# Hard-segment fraction of a cast polyurethane pad from its stoichiometry

The matrix of a cast polishing pad is built here in two steps. A diisocyanate first reacts with a diol polyol to give a prepolymer, and a diamine then cures the prepolymer. The recipe fixes how much of the matrix is hard segment, and it also fixes how long the chains can grow. The problems below derive both quantities and then compare an under-cured batch with a fully cured one.

**Premises and conventions**

- The diisocyanate carries two NCO groups and has molar mass $M_D$. The polyol carries two OH groups and has molar mass $M_P$. The diamine carries two NH$_2$ groups and has molar mass $M_C$. For the polyol, the molar mass is the number average.
- $R>1$ is the molar ratio of NCO groups to OH groups in the prepolymer step.
- $s$ is the number of moles of diamine per mole of residual NCO pairs, with $0<s\le 1$. A pair means two NCO groups.
- Each OH group reacts with one NCO group to form a urethane link. Each NH$_2$ group reacts with one NCO group to form a urea link. Both reactions are additions, so no mass leaves the batch.
- All OH groups react in the first step and all NH$_2$ groups react in the second. There are no side reactions and no closed rings.
- All diisocyanate and all diamine count as hard segment, and the polyol counts as soft segment. Fillers and pores are left out of the mass balance.

All amounts are stated per mole of polyol.

**Model recipe.** The numerical work uses assumed molar masses $M_D=$ 175 g/mol, $M_P=$ 1000 g/mol and $M_C=$ 270 g/mol, and an assumed ratio $R=$ 1.8. The numerical results therefore belong to this model recipe.

## Problem 1: What does the prepolymer step leave behind?

Find the moles of diisocyanate charged, the moles of NCO pairs left after the prepolymer step, and the number of prepolymer molecules.

**Solution.** One mole of polyol brings 2 moles of OH groups. The ratio $R$ then requires $2R$ moles of NCO groups. Each diisocyanate molecule carries two of them, so the charge is

$$n_D=R .$$

The OH groups consume 2 moles of NCO groups. What remains is $2R-2$ moles of groups, or

$$n_{\rm pair}=R-1$$

moles of pairs.

The number of molecules follows from counting links. Before the reaction there are $R+1$ moles of molecules. Without rings, each new link joins two separate molecules and lowers the count by one. Two moles of links form, so the count falls to

$$n_{\rm pre}=R+1-2=R-1 .$$

There are as many prepolymer molecules as NCO pairs. This agrees with the structure: every molecule is a linear chain with two ends, and with all OH groups consumed both ends are NCO. Diisocyanate molecules that have not reacted at all are included in this count, since they too carry two NCO ends.

For the model recipe, $n_{\rm pair}=$ 0.800 mol per mole of polyol.

## Problem 2: How does an NCO assay give the ratio?

An assay reports the mass fraction $f$ of NCO groups in the prepolymer. Express $f$ through $R$, invert the relation, and evaluate it for a made-up reading of 5.0 %.

**Solution.** No mass is lost, so the prepolymer has mass $RM_D+M_P$ per mole of polyol. It holds $2(R-1)$ moles of NCO groups, each of molar mass $M_{\rm NCO}$. Hence

$$f=\frac{2(R-1)M_{\rm NCO}}{RM_D+M_P}.$$

Multiply by the denominator and collect the terms in $R$:

$$R\,(2M_{\rm NCO}-fM_D)=2M_{\rm NCO}+fM_P ,$$

$$R=\frac{2M_{\rm NCO}+fM_P}{2M_{\rm NCO}-fM_D}.$$

The denominator is positive for any prepolymer that contains polyol, because $2M_{\rm NCO}/M_D$ is the NCO fraction of the pure diisocyanate and the polyol dilutes it.

The atomic masses of N, C and O are 14.007, 12.011 and 15.999 amu, which gives $M_{\rm NCO}=$ 42.017 g/mol. The model recipe with $R=$ 1.8 has $f=$ 5.11 %. The made-up reading of 5.0 % corresponds to $R=$ 1.780. The assay thus supplies the one recipe variable that the later problems need from the prepolymer.

## Problem 3: How much diamine goes in, and how much NCO stays?

Find the moles of diamine, the mass of diamine for a prepolymer batch of mass $B$, and the NCO groups left after the cure.

**Solution.** By the definition of $s$, the diamine charge is

$$n_C=s\,n_{\rm pair}=s(R-1).$$

Its mass per mole of polyol is $s(R-1)M_C$. The prepolymer mass per mole of polyol is $RM_D+M_P$. Scaling to a batch of mass $B$ gives

$$m_C=B\,\frac{s(R-1)M_C}{RM_D+M_P}=B\,\frac{s f M_C}{2M_{\rm NCO}} .$$

The second form follows by inserting $f$ from Problem 2. It needs the assay and the molar mass of the diamine, but not the molar mass of the polyol.

The diamine carries $2s(R-1)$ moles of NH$_2$ groups, and all of them react. The NCO groups left over are

$$n_{\rm free}=2(R-1)-2s(R-1)=2(R-1)(1-s).$$

At $s=1$ none remain. For $s<1$ the remainder grows in proportion to the missing diamine.

For $B=$ 10 kg of the model prepolymer, full cure with $s=1$ takes 1.643 kg of diamine.

## Problem 4: What is the hard-segment mass fraction?

Combine the charges into the hard-segment mass fraction $w$ of the cured matrix.

**Solution.** The hard mass per mole of polyol is the diisocyanate plus the diamine:

$$H=RM_D+s(R-1)M_C .$$

The soft mass is $M_P$. The total mass is

$$m=H+M_P=RM_D+M_P+s(R-1)M_C .$$

The fraction is therefore

$$\boxed{\,w=\frac{RM_D+s(R-1)M_C}{RM_D+M_P+s(R-1)M_C}\,}$$

An equivalent form is useful for the next steps:

$$w=1-\frac{M_P}{m}.$$

It shows that $w$ rises whenever hard mass is added to a fixed amount of polyol.

Two limits check the expression. As $R\to1$ there are no residual pairs, the diamine term vanishes, and $w\to M_D/(M_D+M_P)$. As $s\to0$ the result is $RM_D/(RM_D+M_P)$, the diisocyanate fraction of the prepolymer.

The factor $R-1$ belongs to the diamine term alone. The full amount $R$ of diisocyanate counts as hard, because the part that reacted with polyol is still in the matrix.

For the model recipe at $s=1$, the formula gives $w=$ 0.3468.

## Problem 5: How strongly does the fraction depend on the cure?

Find the slope of $w$ with respect to $s$ at fixed $R$, and the full difference between $s=1$ and a smaller value of $s$. Then find what an error in a composition measurement means for $s$.

**Solution.** Start from $w=1-M_P/m$. At fixed $R$ the total mass changes by $\partial m/\partial s=(R-1)M_C$, so

$$\frac{\partial w}{\partial s}=\frac{M_P(R-1)M_C}{m^2}.$$

The slope is positive: less diamine means a lower hard-segment fraction.

For a finite change, write $m_1$ for the total mass at $s=1$ and $m_s$ for the total mass at the smaller value. Then

$$w(1)-w(s)=\frac{M_P}{m_s}-\frac{M_P}{m_1}=\frac{M_P\,(m_1-m_s)}{m_1m_s}.$$

With $m_1-m_s=(1-s)(R-1)M_C$ this becomes

$$w(1)-w(s)=\frac{M_P(R-1)M_C(1-s)}{m_1m_s}.$$

Now suppose that $w$ is measured with a small error $\delta w$ and that $s$ is inferred from it at known $R$. To first order,

$$\delta s=\frac{m^2}{M_P(R-1)M_C}\,\delta w .$$

Take a given error $\delta w=$ 0.01 near $s=1$. The model recipe turns it into $\delta s=$ 0.109. The error in $s$ is larger than the error in $w$ that caused it, so the hard-segment fraction is a weak gauge of the cure for this recipe.

## Problem 6: What does the counting convention contribute?

Some diisocyanate molecules have both ends attached to polyol. They join two soft blocks and touch no diamine. Find the fraction $w'$ that results if these molecules are counted as soft. Assume that all NCO groups react with OH independently and with equal probability.

**Solution.** Of $2R$ moles of NCO groups, 2 moles react with OH. The probability that a given NCO group has done so is

$$p=\frac{2}{2R}=\frac1R .$$

Both groups of one molecule have reacted with OH with probability $p^2=1/R^2$. Among $R$ moles of diisocyanate, the amount with two polyol neighbours is

$$R\cdot\frac{1}{R^2}=\frac1R .$$

Its mass $M_D/R$ moves from the hard side to the soft side, while the total mass stays the same:

$$w'=w-\frac{M_D}{R\,m}.$$

For the model recipe at $s=1$, the shift is 0.0635 and $w'=$ 0.2833. Two hard-segment fractions can therefore be compared if both follow the same convention. The remaining problems use $w$ as boxed in Problem 4.

## Problem 7: How long are the chains?

Find the number-average molar mass $M_n$ of the cured matrix for $s<1$. Confirm it from the distribution of chain lengths, assuming that the residual NCO groups react independently and with equal probability.

**Solution.** Count molecules as in Problem 1. Before the cure there are $R-1$ moles of prepolymer molecules and $s(R-1)$ moles of diamine. The cure forms $2s(R-1)$ moles of urea links, and each link lowers the count by one:

$$n_{\rm chain}=(R-1)+s(R-1)-2s(R-1)=(R-1)(1-s).$$

This is half of $n_{\rm free}$ from Problem 3, as it must be for linear chains with an NCO group at each end. Dividing the total mass by the number of chains gives

$$M_n=\frac{m}{(R-1)(1-s)} .$$

For the distribution, start at a free NCO end and walk along the chain. The far NCO group of the first prepolymer molecule has reacted with probability $s$. If it has, it leads to a diamine, whose other end has reacted too, and so to a further prepolymer molecule. A chain with $j$ prepolymer molecules therefore occurs with number fraction

$$P_j=(1-s)s^{\,j-1},\qquad j=1,2,3,\dots$$

The mean is $\sum_j jP_j=1/(1-s)$. Such a chain contains $j-1$ diamines. The average mass of a prepolymer molecule is $(RM_D+M_P)/(R-1)$, so the mean chain mass is

$$\frac{1}{1-s}\,\frac{RM_D+M_P}{R-1}+\frac{s}{1-s}\,M_C=\frac{m}{(R-1)(1-s)},$$

in agreement with the count.

As $s\to1$, $M_n$ grows without bound under the stated premises, while $w$ approaches a finite value. The missing diamine thus enters the two quantities in different ways: it changes $w$ through a mass term, and it changes $M_n$ through the factor $1/(1-s)$.

$M_n$ grows far more strongly with $s$ than $w$ does, as the plot shows for the model recipe at fixed $R=$ 1.8, with each quantity divided by its limit for $s\to0$. The hard-segment fraction rises only by a factor of 1.45 up to full cure, while the chain length climbs ever more steeply as $s$ approaches 1.

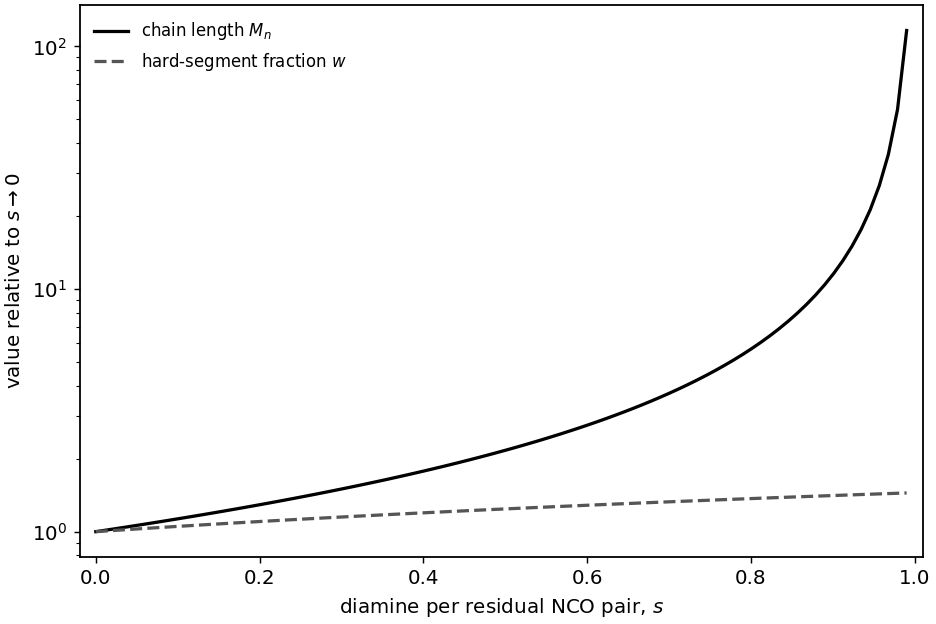

## Problem 8: An under-cured batch compared with a fully cured one

A batch of 10 kg of the model prepolymer is cured with $s=$ 0.85 instead of $s=1$. Compare the diamine charge, the hard-segment fraction, the leftover NCO and the chain length. Then find the ratio $R^*$ that would restore the hard-segment fraction at the lower $s$, and decide whether this repairs the chains.

**Solution.** First evaluate the masses per mole of polyol. The hard mass is $H=$ 531.0 g/mol at $s=1$ and $H=$ 498.6 g/mol at $s=$ 0.85. Adding $M_P$ gives total masses of 1531.0 g/mol and 1498.6 g/mol. The boxed formula and the results of Problems 3 and 7 then give the table. The leftover NCO is stated as a mass fraction of the cured matrix, $n_{\rm free}M_{\rm NCO}/m$.

| Quantity | $s=1$ | $s=$ 0.85 |
|---|---|---|
| Diamine charge (kg) | 1.643 | 1.396 |
| Hard-segment fraction $w$ | 0.3468 | 0.3327 |
| Leftover NCO (mass %) | 0 | 0.673 |
| Mean prepolymer molecules per chain | unbounded | 6.67 |
| $M_n$ (kg/mol) | unbounded | 12.5 |

The hard-segment fraction falls by 0.0141. Relative to its value at full cure, this is a drop of 4.07 %, which is less than one twentieth. The diamine charge itself is lower by 15 %. The fraction responds less because the diisocyanate part of the hard mass is unchanged and because the total mass falls together with the hard mass.

The drop is also smaller than the convention shift of 0.0635 found in Problem 6.

**Restoring the fraction.** Since $w=H/(H+M_P)$ with fixed $M_P$, equal fractions require equal hard masses. Let $H_1$ be the hard mass of the original recipe at $s=1$. The condition is

$$R^*M_D+s(R^*-1)M_C=H_1 ,$$

and solving for the ratio gives

$$R^*=\frac{H_1+sM_C}{M_D+sM_C}.$$

At $s=$ 0.85 this is $R^*=$ 1.880, compared with the original 1.8. The prepolymer with more diisocyanate brings $w$ back to 0.3468.

**Effect on the chains.** Write $RM_D+M_P=(R-1)M_D+M_D+M_P$ in the expression for $M_n$:

$$M_n=\frac{1}{1-s}\left[M_D+sM_C+\frac{M_D+M_P}{R-1}\right].$$

At fixed $s<1$, $M_n$ decreases as $R$ increases. Raising the ratio to $R^*$ lowers $M_n$ from 12.5 kg/mol to 11.6 kg/mol. The hard-segment fraction is restored, but the chains become shorter still.

The two batches differ in both hard-segment fraction and chain length. The hard-segment fraction moves from 0.3468 to 0.3327. At fixed $R$, the index $s$ sets the number of free chain ends per mole of polyol, and within this model the unbounded chain growth returns when $s$ itself is brought back to 1.